A square film lattice (4.00 Å) is matched to a rigid hexagonal substrate lattice (3.00 Å), with the twist left free. A label $n:m$ counts primitive film and substrate cells in the common cell; each point is the least-strained match found by enumerating cells with those counts. With principal stretches $\lambda_1\ge\lambda_2$ of the film, $s=\ln(\lambda_1\lambda_2)$ measures area change and $d=\ln(\lambda_1/\lambda_2)$ shape change.

**1. Many expect the better area match to give the lower strain. Does it, for 6 : 12 and 7 : 15?**

No. The dotted lines favour 6 : 12, but the dashed arcs reverse the order. Going to 7 : 15 costs about 1.2 percentage points horizontally and saves about 2.1 vertically. Since $\eta^2=(s^2+d^2)/2$, the squared lengths are roughly $3.0^2+2.7^2=16$ against $1.8^2+4.8^2=26$.

**2. Doubling both counts in 6 : 12 leaves the area ratio unchanged. How can 12 : 24 be less strained?**

Its point lies on the same dotted line, only lower. Repeating the 6 : 12 cell would stay at the upper point, but doubling the counts also admits cells of new shapes, and one of these fits better.

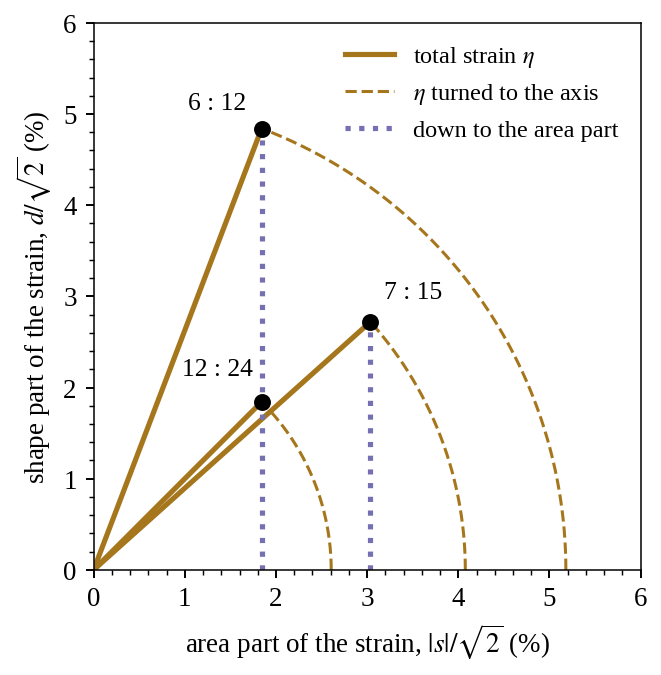

**3. How much further could 18 : 36, 24 : 48 and so on reduce the strain?**

They can only move along that same vertical line, so its foot is their floor. The 12 : 24 point has equal coordinates, hence at most a factor $\sqrt2$ remains, however large the cell. Once a search holds a record below the foot, it can skip every 1 : 2 pair without examining shapes.

**4. The film must shrink in area to fit 12 : 24. Is it compressed in every direction?**

No: one principal direction is unstrained. The principal logarithmic strains are $(s\pm d)/2$. Here $s<0$, and the equal coordinates mean $d=|s|$, so the strains are $0$ and $s$. All the compression lies along one axis, and its size is where the innermost arc lands.